### 1. What the bond dimension restricts

Consider an infinite, translation-invariant chain whose ground state is critical and is described by a conformal field theory of central charge $c>0$. Lengths are measured in lattice spacings, and logarithms are natural. A uniform matrix product state (MPS) repeats one unit cell of tensors along the chain, and neighbouring tensors share an index that takes $D$ values.

Cutting one bond divides the chain into two half-infinite parts. A normalised state then has the Schmidt decomposition

$$|\psi\rangle=\sum_i\sqrt{\lambda_i}\,|\alpha_i\rangle|\beta_i\rangle,\qquad \lambda_1\ge\lambda_2\ge\dots,\qquad\sum_i\lambda_i=1 .$$

The *weights* $\lambda_i$ are the squares of the Schmidt coefficients, and the entanglement entropy of this single cut is $S=-\sum_i\lambda_i\ln\lambda_i$. In an MPS the sum over the index of the cut bond has $D$ terms. At most $D$ weights are therefore nonzero, and $S\le\ln D$.

If a state has more nonzero weights, keeping the $D$ largest removes a component of squared norm

$$P=\sum_{i>D}\lambda_i . \tag{1}$$

By the Eckart–Young theorem, no vector of Schmidt rank $D$ at this cut lies closer to the original state. We call $P$ the discarded weight and abbreviate

$$L=\ln D,\qquad r=\sqrt{12/c}.$$

The symbol $o(1)$ denotes a term that vanishes as $D\to\infty$ with $c$ and the constants of the premises held fixed.

### 2. What is assumed

The derivation rests on four scaling hypotheses.

**Premise 1: reference states.** For each $\xi\ge1$ there is a uniform state of correlation length $\xi$. Its energy per site, evaluated with the critical Hamiltonian, exceeds the ground-state value by $A/\xi^2$, with a constant $A>0$. This assigns an energy $A/\xi$ to each stretch of $\xi$ sites.

**Premise 2: conformal moments.** At one cut, the weights of the reference state obey, for every real $n>0$,

$$\sum_i\lambda_i^{\,n}=\xi^{-\frac{c}{12}\left(n-\frac1n\right)}=e^{-b(n-1/n)},\qquad b=\frac{c}{12}\ln\xi=\frac{\ln\xi}{r^2}. \tag{2}$$

The amplitude in front of the power of $\xi$ is set to one. The number of weights above a given value is allowed to vary continuously, so sums over $i$ become Stieltjes integrals.

**Premise 3: cost of truncation.** Truncating every bond of the reference state to its $D$ largest weights gives a uniform MPS. Each bond loses the weight $P$, and the loss summed over one correlation length is $\xi P$. Within the window

$$\xi P\le\eta, \tag{3}$$

where $\eta>0$ is a constant, this MPS is taken to keep the correlation length $\xi$ and the $D$ largest weights, renormalised to unit sum. The weight lost at each bond is charged the energy $B/\xi$, with a constant $B>0$. The energy error per site is then

$$e(\xi)=\frac{A}{\xi^2}+\frac{B\,P}{\xi}=\frac{A+B\,\xi P}{\xi^2}. \tag{4}$$

**Premise 4: optimum.** The optimal uniform MPS of bond dimension $D$ is identified with the member of this family that minimises (4) within the window (3).

### 3. Why the window belongs among the premises

Since $P\le1$, the expression (4) is at most $A/\xi^2+B/\xi$, which tends to zero as $\xi\to\infty$ at fixed $D$. A minimisation of (4) over all $\xi$ would thus return a vanishing error for every bond dimension and would select no finite correlation length. The window removes this limit by tying the correlation length of the MPS to the weight it has lost. The problem is now to find how far the window extends, and for that we need $P$ as a function of $\xi$ and $D$.

### 4. What the moments give directly

Put $\varepsilon_i=-\ln\lambda_i$, and regard the $\lambda_i$ as probabilities for the values $\varepsilon_i$. Then $\sum_i\lambda_i^n=\langle e^{-(n-1)\varepsilon}\rangle$, so the logarithm of (2) generates the cumulants of $\varepsilon$. Its first two derivatives with respect to $n$ are $-b(1+1/n^2)$ and $2b/n^3$. At $n=1$ they give

$$S=\langle\varepsilon\rangle=2b=\frac c6\ln\xi,\qquad\langle\varepsilon^2\rangle=4b^2+2b. \tag{5}$$

For $n\to\infty$, the quantity $n^{-1}\ln\sum_i\lambda_i^n$ tends to $\ln\lambda_1$. By (2) this limit is $-b$, so the largest weight is $\lambda_1=e^{-b}$.

### 5. From the moments to the distribution of weights

Write each weight as $\lambda=e^{-b-x}$ with $x\ge0$. Let $N(x)$ count the weights that are at least $e^{-b-x}$, with $N=0$ for $x<0$. Dividing (2) by $e^{-bn}$ and integrating by parts gives

$$e^{b/n}=\int e^{-nx}\,dN(x)=n\int_0^\infty e^{-nx}N(x)\,dx .$$

The left side has the expansion $\sum_{k\ge0}b^k/(k!\,n^k)$. Because $n\int_0^\infty e^{-nx}x^k\,dx=k!/n^k$, its $k$th term is produced by a contribution $b^kx^k/(k!)^2$ to $N$. All terms are positive, so sum and integral may be interchanged. The uniqueness of the Laplace transform then yields

$$N(x)=\sum_{k=0}^\infty\frac{(bx)^k}{(k!)^2}=I_0\!\left(2\sqrt{bx}\right), \tag{6}$$

where $I_k$ denotes the modified Bessel function of the first kind. The jump $N(0)=1$ is the single largest weight.

The variable $y=2\sqrt{bx}$ separates the counting from the correlation length: the weight at position $y$ is $e^{-b-y^2/4b}$, and its rank is $I_0(y)$. Keeping $D>1$ weights means cutting at the value $y=Y$ defined by

$$I_0(Y)=D. \tag{7}$$

The position of the cut is independent of $\xi$. For large argument $I_0(Y)=e^Y(2\pi Y)^{-1/2}[1+o(1)]$. Taking logarithms shows first that $Y/L\to1$ and then that

$$Y=L+\Lambda+o(1),\qquad\Lambda=\tfrac12\ln(2\pi L).$$

### 6. The discarded weight as a series

Since $dI_0/dy=I_1$, the definition (1) becomes

$$P=\int_Y^\infty e^{-b-y^2/4b}\,I_1(y)\,dy . \tag{8}$$

This integral equals the series

$$P=e^{-b-Y^2/4b}\sum_{k=1}^\infty q^k I_k(Y),\qquad q=\frac{2b}{Y}. \tag{9}$$

To prove it, note that the power series of $I_k$ gives $I_k(Y)\le(Y/2)^kI_0(Y)/k!$. The sum in (9) therefore converges locally uniformly and is at most $(e^b-1)I_0(Y)$. The Gaussian factor then makes the right side of (9) vanish as $Y\to\infty$ at fixed $b$, as the integral (8) does.

Next differentiate the right side of (9) with respect to $Y$. The Gaussian contributes the factor $-Y/2b=-1/q$, and the Bessel functions obey $\frac{d}{dY}(Y^{-k}I_k)=Y^{-k}I_{k+1}$. The derivative is

$$e^{-b-Y^2/4b}\sum_{k=1}^\infty\left(q^kI_{k+1}-q^{k-1}I_k\right)=-e^{-b-Y^2/4b}\,I_1(Y),$$

because the sum telescopes. This is also the derivative of (8). The two expressions have the same derivative and the same limit, so they are equal.

### 7. Why the condition is not $S=\ln D$

Saturating the entropy bound to leading order corresponds to $Y=2b$, and hence to $\ln\xi=(6/c)\,Y$. At this point $q=1$. The generating function of the Bessel functions gives $e^Y=I_0(Y)+2\sum_{k\ge1}I_k(Y)$, so (9) becomes

$$P\big|_{Y=2b}=\tfrac12\left[1-e^{-Y}I_0(Y)\right]\longrightarrow\tfrac12 . \tag{10}$$

Such a truncation discards half of the total weight in the limit of large $D$. The product $\xi P$ then diverges, and the state lies outside the window (3).

### 8. The tail at large bond dimension

Measure the position of the cut relative to $2b$ by

$$a=\frac{Y}{2b}-1,\qquad q=\frac1{1+a}.$$

For $a>0$ we have $q<1$. Take the factor $I_0(Y)$ out of the sum in (9). Each remaining ratio $I_k(Y)/I_0(Y)$ lies between zero and one, and it tends to one as $Y\to\infty$ at fixed $k$. The geometric series dominates the sum, so

$$\sum_{k=1}^\infty q^k\,\frac{I_k(Y)}{I_0(Y)}\longrightarrow\frac{q}{1-q}=\frac1a .$$

The convergence is uniform when $a$ stays in a closed, bounded interval of positive numbers. The factor $e^Y$ from $I_0(Y)$ combines with the Gaussian:

$$-b-\frac{Y^2}{4b}+Y=-b\left[1+(1+a)^2-2(1+a)\right]=-ba^2 .$$

Therefore

$$P=\frac{e^{-ba^2}}{a\sqrt{2\pi Y}}\,[1+o(1)]. \tag{11}$$

### 9. Why the window is a single interval

At fixed $D$ the cut $Y$ is fixed, and $\xi$ enters through $b$. The weights define the probability measure $dp=e^{-b-y^2/4b}\,dI_0(y)$, which includes the mass $e^{-b}$ at $y=0$. Differentiating (8) gives

$$\frac{\partial P}{\partial b}=\int_{y>Y}\left(\frac{y^2}{4b^2}-1\right)dp .$$

If $Y\ge2b$, the integrand is positive. If $Y<2b$, we use the fact that the total probability is one for every $b$, so that the same integral taken over all $y$ vanishes. The derivative then equals minus the integral over $y\le Y$, where the integrand is negative. In both cases $\partial P/\partial b>0$.

The product $\xi P$ thus increases strictly with $\xi$. It tends to zero as $\xi\to1$, because $P\le1-e^{-b}$, and it grows without bound as $\xi\to\infty$. There is a unique $\xi_*$ with $\xi_*P=\eta$, and the window is the interval $1\le\xi\le\xi_*$.

### 10. Where the square root in the exponent comes from

By (2), $\xi=e^{r^2b}$. Multiplying (11) by this factor gives

$$\xi P=\frac{e^{\,b(r^2-a^2)}}{a\sqrt{2\pi Y}}\,[1+o(1)]. \tag{12}$$

At fixed $a$, the parameter $b=Y/[2(1+a)]$ grows linearly with $Y$, so the exponential outweighs the square root. Hence $\xi P\to0$ for every fixed $a>r$, and $\xi P\to\infty$ for every fixed $a$ between zero and $r$. Since $\xi P$ is monotonic, the value of $a$ at the edge of the window is trapped between any two such choices, and it tends to $r$.

The second root of $a^2=r^2$, namely $a=-r$, is excluded. Equation (11) was derived for $a>0$, and for $a\le0$ monotonicity makes $P$ at least as large as the value (10).

At the edge, $\ln\xi_*=r^2b=r^2Y/[2(1+a)]$. With $a\to r$ and $Y/L\to1$ we obtain

$$\lim_{D\to\infty}\frac{\ln\xi_*}{\ln D}=\frac{r^2}{2(1+r)}=\frac{6}{c\left(\sqrt{12/c}+1\right)}\equiv\kappa . \tag{13}$$

The square root arises because the exponent of the tail is quadratic in $a$, whereas the exponent of $\xi$ is $12b/c$.

### 11. What "proportional to $D^\kappa$" leaves out

The limit (13) does not determine factors that are powers of $\ln D$. To find them, take the logarithm of (12) at the edge, and use $a\to r$ and $Y/L\to1$ in the prefactor:

$$b\,(r-a)(r+a)=\Lambda+\ln(\eta r)+o(1).$$

The right side is of order $\ln L$ and $b$ is of order $L$, so $r-a$ is of order $(\ln L)/L$. Replacing $r+a$ by $2r$ changes the left side by $b(r-a)^2$, which is of order $(\ln L)^2/L$ and vanishes in the limit. Thus

$$b\,(r-a)=\frac{\Lambda+\ln(\eta r)}{2r}+o(1).$$

The definition of $a$ supplies a second relation, $b(1+a)=Y/2=(L+\Lambda)/2+o(1)$. Adding the two eliminates $a$:

$$b\,(1+r)=\frac L2+\frac{1+r}{2r}\,\Lambda+\frac{\ln(\eta r)}{2r}+o(1).$$

Multiplying by $r^2/(1+r)$ gives $\ln\xi_*$, and exponentiating gives

$$\xi_*=(\eta r)^{\frac{r}{2(1+r)}}\,(2\pi\ln D)^{r/4}\,D^\kappa\,[1+o(1)]. \tag{14}$$

The constant $\eta$ affects the amplitude and leaves both exponents unchanged. On doubly logarithmic axes the leading expression in (14) has the slope $\kappa+r/(4\ln D)$, which approaches $\kappa$ from above.

### 12. Why the optimum follows the edge of the window

The function (4) is continuous on the closed interval $1\le\xi\le\xi_*$. It therefore attains a minimum $e_{\min}$ at some $\xi_{\rm opt}$. Its truncation term is non-negative, and the minimum cannot exceed the value at the edge. Consequently

$$\frac{A}{\xi_*^2}\le\frac{A}{\xi_{\rm opt}^2}\le e_{\min}\le\frac{A+B\eta}{\xi_*^2},\qquad\sqrt{\frac{A}{A+B\eta}}\;\xi_*\le\xi_{\rm opt}\le\xi_* . \tag{15}$$

The lower bound on $\xi_{\rm opt}$ follows by comparing the second and fourth members of the first chain of inequalities. These bounds hold whether the minimum lies inside the window or at its edge. They fix $\xi_{\rm opt}/\xi_*$ and $e_{\min}\xi_*^2$ between positive constants that are independent of $D$, so $A$ and $B$ drop out of the exponents.

### 13. Why truncation preserves the entropy formula

Equation (5) refers to the reference state. The MPS has the weights $\lambda_i/(1-P)$ for $i\le D$. Let $T=\sum_{i>D}\lambda_i\varepsilon_i$ be the part of the entropy carried by the discarded weights. The entropy of the MPS is then

$$S_D=\frac{2b-T}{1-P}+\ln(1-P).$$

The Cauchy–Schwarz inequality and (5) give $0\le T\le\sqrt{P\,(4b^2+2b)}$. Inside the window, $P\le\eta\,e^{-r^2b}$. At the optimum $b\to\infty$ by (14) and (15), so $P$, $bP$ and $T$ all tend to zero. It follows that

$$S_D=\frac c6\ln\xi_{\rm opt}+o(1). \tag{16}$$

### 14. The result

Write $f\asymp g$ when $f/g$ stays between two positive constants for large $D$. Under Premises 1 to 4, equations (14) to (16) give

$$\xi_{\rm opt}\asymp D^{\kappa}(\ln D)^{r/4},\qquad e_{\min}\asymp D^{-2\kappa}(\ln D)^{-r/2},$$

$$S_D=\frac{c\kappa}{6}\ln D+\frac{1}{2r}\ln\ln D+O(1),\qquad\kappa=\frac{6}{c\left(\sqrt{12/c}+1\right)} .$$

The power laws $\xi\sim D^\kappa$ and $e\sim D^{-2\kappa}$ thus hold up to logarithmic factors, and $(c\kappa/6)\ln D$ is the leading term of the entropy.

The coefficient $c\kappa/6=1/(1+r)$ is less than one, so the optimal state carries a fixed fraction of the maximal entropy $\ln D$ in the limit of large $D$. The form $\kappa=6/(c+\sqrt{12c})$ shows that $\kappa$ decreases as $c$ increases: a larger central charge makes the energy converge more slowly with $D$.

### 15. Illustration: the half-filled Hubbard chain

Take the one-orbital model of an equidistant hydrogen chain,

$$H=-t\sum_{j,\sigma}\left(d^\dagger_{j\sigma}d_{j+1,\sigma}+d^\dagger_{j+1,\sigma}d_{j\sigma}\right)+U\sum_j d^\dagger_{j\uparrow}d_{j\uparrow}\,d^\dagger_{j\downarrow}d_{j\downarrow},$$

with $t>0$, $U>0$ and one electron per site. Here $d_{j\sigma}$ annihilates an electron of spin $\sigma$ on site $j$. We assume that its critical sector is a single spin mode with $c=$ 1, and that Premises 1 to 4 hold with the assumed values $\eta=$ 1, $A/t=$ 1 and $B/t=$ 20. The numbers below belong to this scaling model.

The exponents are $\kappa=$ 1.34 for the correlation length and $2\kappa=$ 2.69 for the energy error. The entropy coefficient is $c\kappa/6=$ 0.224, and the power of the logarithm in (14) is $r/4=$ 0.866. The factor $D^{-2\kappa}$ falls tenfold when $D$ is multiplied by 2.36.

For each $D$ in the table, (7) is solved for $Y$, the condition $\xi P=\eta$ is solved for $\xi_*$ with the series (9), and (4) is minimised within the window. The last column is the slope $\Delta\ln\xi_{\rm opt}/\Delta\ln D$ between a row and the one above it.

| $D$ | $\xi_*$ | $\xi_{\rm opt}$ | $e_{\min}/t$ | $(c/6)\ln\xi_{\rm opt}$ | slope |
|---|---|---|---|---|---|
| 16 | 1290 | 666 | 1.18 × 10⁻⁵ | 1.08 | – |
| 64 | 1.07 × 10⁴ | 5490 | 1.69 × 10⁻⁷ | 1.44 | 1.52 |
| 256 | 8.29 × 10⁴ | 4.26 × 10⁴ | 2.77 × 10⁻⁹ | 1.78 | 1.48 |
| 1024 | 6.21 × 10⁵ | 3.19 × 10⁵ | 4.88 × 10⁻¹¹ | 2.11 | 1.45 |
| 4096 | 4.54 × 10⁶ | 2.33 × 10⁶ | 9.06 × 10⁻¹³ | 2.44 | 1.44 |

In every row $\xi_{\rm opt}/\xi_*$ lies between 0.218 and one, as (15) requires. The slopes exceed $\kappa$ and decrease as $D$ grows. Between the last two rows the energy error falls with the exponent 2.88, which likewise exceeds $2\kappa$.

Compared with the closed form (14), the tabulated edge $\xi_*$ is larger by a factor that falls from 1.62 at $D=$ 16 to 1.27 at $D=$ 4096. The figure shows both, together with $\xi_{\rm opt}$, divided by $D^\kappa$ for $c=$ 1, $\eta=$ 1 and $B/A=$ 20. A pure power law $D^\kappa$ would be horizontal here, whereas all three rise with $D$, as the logarithmic factor in (14) leads one to expect.

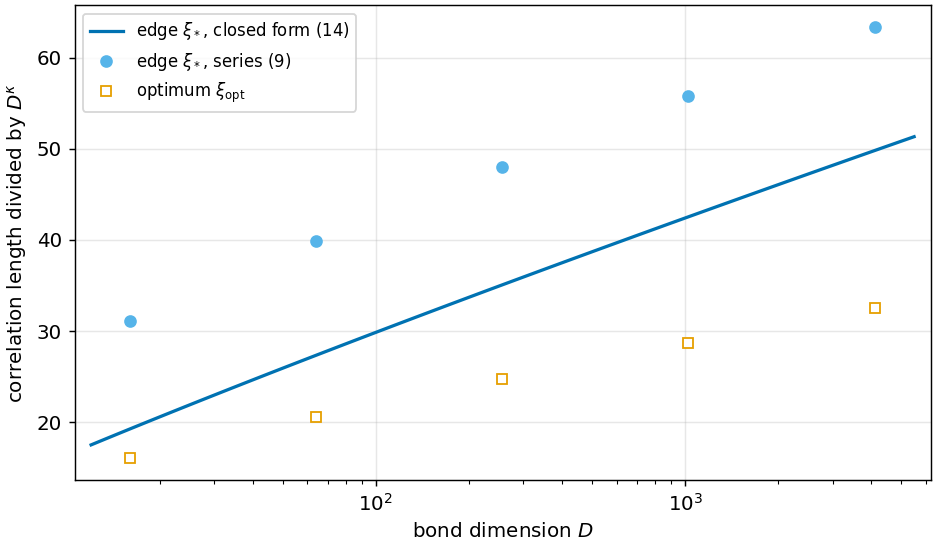

To reach the asymptotic regime, carry the calculation of the edge to $Y=$ 500, where $\ln D=$ 495.97. The series (9) gives $\ln\xi_*=$ 674.08, and the closed form (14) gives 674.07. Between $Y=$ 250 and $Y=$ 500 the slope of $\ln\xi_*$ against $\ln D$ is 1.346, within one percent of $\kappa=$ 1.344.